# Does the drying time of a spinning film stay finite however much liquid I start with?

I spin a 300 mm wafer at 1000 rpm with isopropanol on it. For the film thickness $h(t)$ I use

$$\frac{dh}{dt}=-a h^3-e,\qquad a=\frac{2\omega^2}{3\nu},$$

where $e$ is a constant evaporation speed. By evaporation alone, a film of thickness $h_0$ would need $h_0/e$, which grows with every extra drop I dispense. Does the spinning put a ceiling on the drying time that doesn't depend on $h_0$? If so, where does it come from, and how many seconds is it for my wafer?

---

## Answer

Yes. For every finite starting thickness the drying time $t_d$ obeys

$$t_d<t_{\max}=\frac{2\pi}{3\sqrt3\,a^{1/3}e^{2/3}},$$

and no smaller ceiling holds for all $h_0$. The nine problems below build this from the flow in the film and end with your wafer.

**Conventions.** The frame rotates with the wafer at constant angular speed $\omega$ (in rad/s). The distance from the axis is $r$, the height above the wafer is $z$, and $\nu$ is the kinematic viscosity. The evaporation speed $e>0$ is the liquid volume lost per area and time, so it is a length per time. "Dry" means $h=0$.

**Premises.** The liquid is Newtonian with constant $\nu$, and it wets a flat, horizontal wafer. The film is axisymmetric and starts with uniform thickness. Viscous shear balances the centrifugal force, so inertia and the Coriolis force are left out. The gas has uniform pressure and exerts no shear on the film. Liquid that reaches the wafer edge leaves freely.

### Problem 1: How fast does the liquid flow outward?

Find the radial velocity $u(r,z)$ in a film of uniform thickness $h$, and the outward volume flux $q$ per length of circumference.

**Solution.** The free surface is flat, so it has no capillary pressure. The hydrostatic pressure depends on $h-z$ and therefore doesn't vary with $r$. With no radial pressure gradient, the balance per unit mass is

$$\nu\frac{\partial^2u}{\partial z^2}=-\omega^2r .$$

The liquid sticks to the wafer, so $u=0$ at $z=0$. The gas exerts no shear, so $\partial u/\partial z=0$ at $z=h$. Integrating once and using the second condition gives

$$\frac{\partial u}{\partial z}=\frac{\omega^2r}{\nu}(h-z).$$

Integrating again and using the first condition gives

$$u=\frac{\omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right).$$

The flux is the integral of $u$ over the thickness:

$$q=\int_0^h u\,dz=\frac{\omega^2r}{\nu}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)=\frac{\omega^2r\,h^3}{3\nu}.$$

### Problem 2: Why does the thickness equation contain no radius?

Use the flux to derive the equation for $h(t)$, and show that a uniform film stays uniform.

**Solution.** Take the ring between $r$ and $r+dr$. Its liquid volume is $2\pi r\,h\,dr$. It gains $2\pi r\,q(r)$ per time at the inner rim, loses $2\pi(r+dr)\,q(r+dr)$ at the outer rim, and loses $2\pi r\,e\,dr$ by evaporation. Dividing the balance by $2\pi r\,dr$ and letting $dr\to0$ gives

$$\frac{\partial h}{\partial t}=-\frac1r\frac{\partial(rq)}{\partial r}-e .$$

For uniform $h$, the product $rq$ is $\omega^2r^2h^3/(3\nu)$. Its derivative is $2\omega^2rh^3/(3\nu)$, and the factor $r$ cancels:

$$\frac{dh}{dt}=-\frac{2\omega^2}{3\nu}h^3-e=-ah^3-e .$$

The right-hand side is the same at every radius. A uniform thickness that follows this equation therefore satisfies the local balance everywhere, and the film stays uniform. The wafer radius $R$ has dropped out of the drying time. It returns in Problem 9, where volumes are counted.

### Problem 3: What does each mechanism do alone?

Solve the equation once with $e=0$ and once with $a=0$, and compare how the results depend on $h_0$.

**Solution.** With $e=0$, use $1/h^2$ as the variable:

$$\frac{d}{dt}\frac1{h^2}=-\frac{2}{h^3}\frac{dh}{dt}=2a .$$

Integrating from the start gives

$$\frac1{h^2}=\frac1{h_0^2}+2at,\qquad h=\frac{h_0}{\sqrt{1+2ah_0^2t}} .$$

This thickness is positive at every finite time, so spinning alone doesn't dry the wafer. But it satisfies $h<1/\sqrt{2at}$ for every $h_0$. Spinning alone removes the memory of a thick start.

With $a=0$, the film thins as $h=h_0-et$ and is dry at $h_0/e$. Evaporation alone finishes the job, but its time grows without limit as $h_0$ grows.

Each mechanism supplies what the other lacks: spinning limits the time spent at large thickness, and evaporation limits the time spent at small thickness.

### Problem 4: Can a ceiling be found without solving the full equation?

Combine the two results of Problem 3 into a bound on $t_d$ that is free of $h_0$.

**Solution.** Choose any thickness $h_1>0$. While the film is wet, $dh/dt<-ah^3$. The step of Problem 3 then gives $d(h^{-2})/dt>2a$, and hence $h<1/\sqrt{2at}$. At the time $1/(2ah_1^2)$ the film is therefore thinner than $h_1$, or already dry.

From then on, $dh/dt\le-e$, so the rest takes at most $h_1/e$. Altogether

$$t_d\le\frac{1}{2ah_1^2}+\frac{h_1}{e}\qquad\text{for every }h_1>0 .$$

The right-hand side grows without limit for $h_1\to0$ and for $h_1\to\infty$. Its derivative, $-1/(ah_1^3)+1/e$, vanishes at one point, which is the minimum:

$$h_1=h_*=\left(\frac ea\right)^{1/3}.$$

Since $ah_*^3=e$, the first term equals $h_*/(2e)$ there. The best bound of this kind is

$$t_d\le\frac32\,\frac{h_*}{e}=\frac{3}{2\,a^{1/3}e^{2/3}} .$$

This already proves that a ceiling exists and fixes how it depends on $a$ and $e$. What remains is the smallest possible prefactor.

### Problem 5: What is the drying time for a given start?

Reduce the equation to a form without parameters and find $t_d(h_0)$ in closed form.

**Solution.** At the thickness $h_*$ the two loss rates are equal. Set

$$h=h_*x,\qquad t=t_*\tau,\qquad t_*=\frac{h_*}{e}=\frac1{a^{1/3}e^{2/3}} .$$

Then $ah^3+e=e(1+x^3)$, and the equation becomes $dx/d\tau=-(1+x^3)$. The right-hand side is negative, so the thickness falls steadily and can serve as the integration variable:

$$t_d=t_*F\!\left(\frac{h_0}{h_*}\right),\qquad F(x)=\int_0^x\frac{du}{1+u^3} .$$

For the integral, factor $1+u^3=(1+u)(1-u+u^2)$ and split:

$$\frac1{1+u^3}=\frac13\left[\frac1{1+u}+\frac{2-u}{1-u+u^2}\right].$$

This is correct because $(1-u+u^2)+(2-u)(1+u)=3$. Next write $2-u=-\tfrac12(2u-1)+\tfrac32$. The first part integrates to a logarithm. The second part, with $1-u+u^2=(u-\tfrac12)^2+\tfrac34$, gives an arctangent. Fixing the constant by $F(0)=0$ yields

$$F(x)=\frac16\ln\frac{(1+x)^2}{1-x+x^2}+\frac1{\sqrt3}\left[\arctan\frac{2x-1}{\sqrt3}+\frac\pi6\right].$$

The same function gives the whole history of the film, in implicit form:

$$t=t_*\left[F\!\left(\frac{h_0}{h_*}\right)-F\!\left(\frac{h}{h_*}\right)\right].$$

### Problem 6: What is the sharp ceiling, and how close does a real start come to it?

Find the limit of $t_d$ for $h_0\to\infty$. Then bound the difference between this limit and the drying time of a finite film.

**Solution.** As $x\to\infty$, the argument of the logarithm tends to 1 and the arctangent tends to $\pi/2$. Therefore

$$F(\infty)=\frac1{\sqrt3}\left(\frac\pi2+\frac\pi6\right)=\frac{2\pi}{3\sqrt3},\qquad t_{\max}=t_*F(\infty)=\frac{2\pi}{3\sqrt3\,a^{1/3}e^{2/3}} .$$

A second route confirms the value. In the part of the integral from 1 to $\infty$, substitute $u=1/v$. It becomes $\int_0^1 v\,dv/(1+v^3)$. Adding the part from 0 to 1 gives

$$F(\infty)=\int_0^1\frac{1+v}{1+v^3}\,dv=\int_0^1\frac{dv}{1-v+v^2}=\frac{2}{\sqrt3}\left(\frac\pi6+\frac\pi6\right)=\frac{2\pi}{3\sqrt3}.$$

The prefactor is 1.209, below the $3/2$ of Problem 4. Because the integrand is positive, $F(x)<F(\infty)$ for every finite $x$. The ceiling is approached but not reached, and no lower number bounds all starts.

The difference is the missing tail of the integral. For $u>0$,

$$\frac1{u^3}-\frac1{u^6}<\frac1{1+u^3}<\frac1{u^3} .$$

Integrating from $x=h_0/h_*$ to $\infty$ and multiplying by $t_*$ gives

$$\frac1{2ah_0^2}-\frac{e}{5a^2h_0^5}<t_{\max}-t_d<\frac1{2ah_0^2} .$$

The upper limit contains no $e$. Doubling $h_0$ divides it by four.

The integral also doesn't ask how the film arrived at $h_0$. If the premises hold from some later moment on, the time remaining from that moment is still less than $t_{\max}$.

### Problem 7: Where does the time go, and how much liquid evaporates?

For a very thick start, find the share of the drying time spent below $h_*$. Then find the time for the last thin layer and a ceiling on the evaporated depth.

**Solution.** The time from $h_*$ to dryness is $t_*F(1)$. The closed form gives

$$F(1)=\frac{\ln4}{6}+\frac1{\sqrt3}\left(\frac\pi6+\frac\pi6\right)=\frac{\ln2}{3}+\frac{\pi}{3\sqrt3} .$$

Divided by $F(\infty)$, this is the share

$$\frac{F(1)}{F(\infty)}=\frac12+\frac{\sqrt3\,\ln2}{2\pi},$$

or 69.1%. More than half of the limiting drying time belongs to the stage in which evaporation is the faster loss.

For a thin layer, use $1-u^3<1/(1+u^3)<1$ for $u>0$. The time $t_h$ from thickness $h$ to dryness then lies within

$$\frac he-\frac{ah^4}{4e^2}<t_h<\frac he .$$

Evaporation removes the depth $e\,t_d$ in total. The ceiling on time is therefore also a ceiling on depth:

$$e\,t_d<e\,t_{\max}=\frac{2\pi}{3\sqrt3}\,h_* .$$

However thick the start, the evaporated depth stays below this value. All further liquid leaves over the edge.

### Problem 8: What if the evaporation speed isn't constant?

Let the evaporation speed vary in time, uniformly over the wafer, between $e_1>0$ and $e_2$. Bracket the drying time.

**Solution.** At every moment the thinning rate satisfies

$$ah^3+e_1\le-\frac{dh}{dt}\le ah^3+e_2 .$$

Divide the left inequality by $ah^3+e_1$ and integrate over time from the start to dryness. The time integral of 1 is $t_d$, and the other side turns into an integral over $h$. The right inequality is treated in the same way with $e_2$. The result is

$$\int_0^{h_0}\frac{dh}{ah^3+e_2}\le t_d\le\int_0^{h_0}\frac{dh}{ah^3+e_1} .$$

Each side is the drying time for a constant speed, so Problem 5 supplies both. In particular, $t_d$ stays below $t_{\max}$ evaluated with the lowest speed $e_1$. Constancy of $e$ isn't needed for a ceiling; a positive lower limit is enough.

### Problem 9: How long does your wafer take?

Apply the results to isopropanol on a 300 mm wafer at 1000 rpm. Find the ceiling, the drying times for several starts, the liquid balance, and the speed that halves the ceiling.

**Solution.** I treat the isopropanol as a model liquid with an assumed kinematic viscosity $\nu=$ 2.5 mm²/s and an assumed evaporation speed $e=$ 0.5 µm/s. The times below belong to this model; put in your own two values to get yours.

**Ceiling.** The angular speed is $\omega=$ 105 rad/s, which gives:

- $a=$ 0.00292 µm⁻² s⁻¹
- $h_*=$ 5.55 µm
- $t_*=$ 11.1 s
- $t_{\max}=$ **13.4 s**

**Finite starts.** The closed form of Problem 5 gives the drying times. The last column shows what evaporation would need without spinning.

| $h_0$ (µm) | $t_d$ (s) | $t_{\max}-t_d$ (s) | $1/(2ah_0^2)$ (s) | $h_0/e$ (s) |
|---|---|---|---|---|
| 5 | 8.68 | 4.739 | 6.839 | 10 |
| 10 | 11.82 | 1.604 | 1.710 | 20 |
| 20 | 13.00 | 0.424 | 0.427 | 40 |
| 50 | 13.35 | 0.068 | 0.068 | 100 |

The drying time rises with $h_0$ but stays below the ceiling, while $h_0/e$ grows in proportion to $h_0$. From the thickest start in the table, adding any further amount of liquid would lengthen the drying by less than 0.068 s.

How does the drying time change as the starting thickness grows? The plot shows $t_d$ and the evaporation-only time $h_0/e$ against $h_0$, at 1000 rpm with $\nu=$ 2.5 mm²/s and $e=$ 0.5 µm/s held fixed. For thin starts the two nearly coincide; for thicker ones $t_d$ bends over and levels off just below the ceiling, while $h_0/e$ keeps climbing in a straight line.

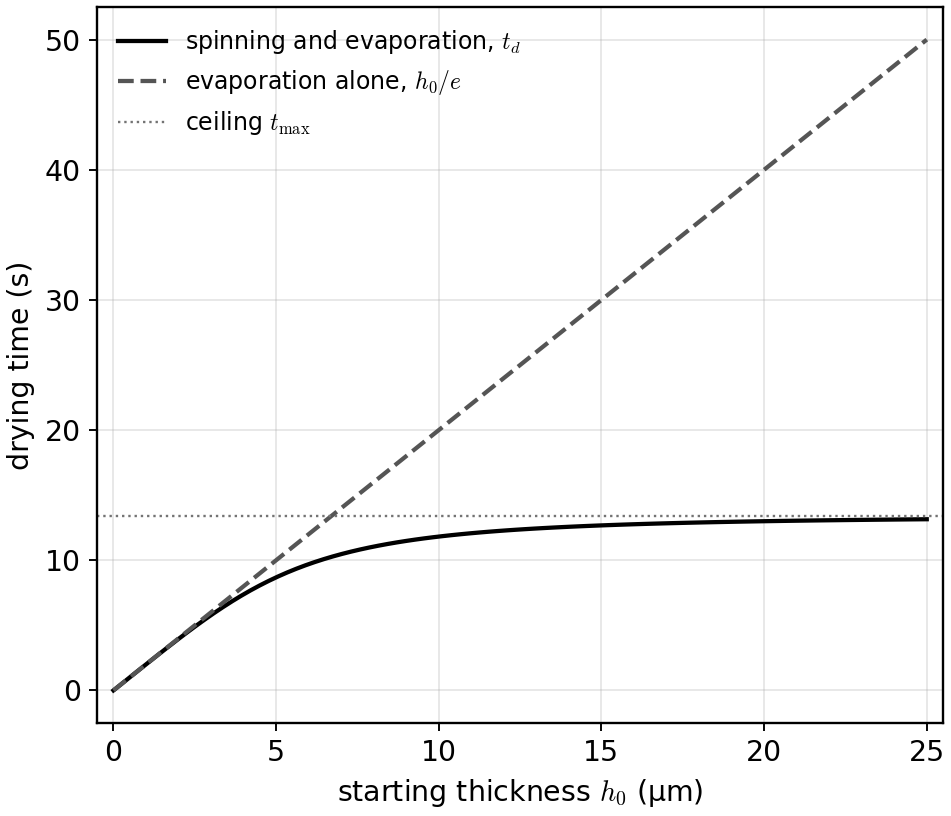

**The last stage.** From $h_*$ to dryness the film takes 9.28 s. The last 1 µm alone takes 2.00 s.

**Liquid balance.** The wafer area is $\pi R^2$, with $R$ half the diameter. A start at 50 µm holds 3.53 cm³. Of this, $\pi R^2e\,t_d=$ 0.472 cm³ evaporates, and the remaining 3.06 cm³ leaves over the edge.

**Varying evaporation.** Suppose the speed wanders between assumed limits of 0.4 and 0.6 µm/s. Problem 8 then places the drying time of the 50 µm film between 11.8 s and 15.5 s.

**Halving the ceiling.** Inserting $a=2\omega^2/(3\nu)$ shows the dependence on each quantity:

$$t_{\max}=\frac{2\pi}{3\sqrt3}\left(\frac{3\nu}{2\omega^2e^2}\right)^{1/3}\propto\nu^{1/3}\,\omega^{-2/3}\,e^{-2/3} .$$

At fixed $\nu$ and $e$, halving the ceiling requires a factor $2^{3/2}$ in $\omega$, which means 2828 rpm. The same factor in $e$ at unchanged rotation does equally well, since $\omega$ and $e$ enter through their product.

So for your wafer, with the assumed viscosity and constant evaporation speed, the film is dry in less than 13.4 s, whatever finite thickness it starts from.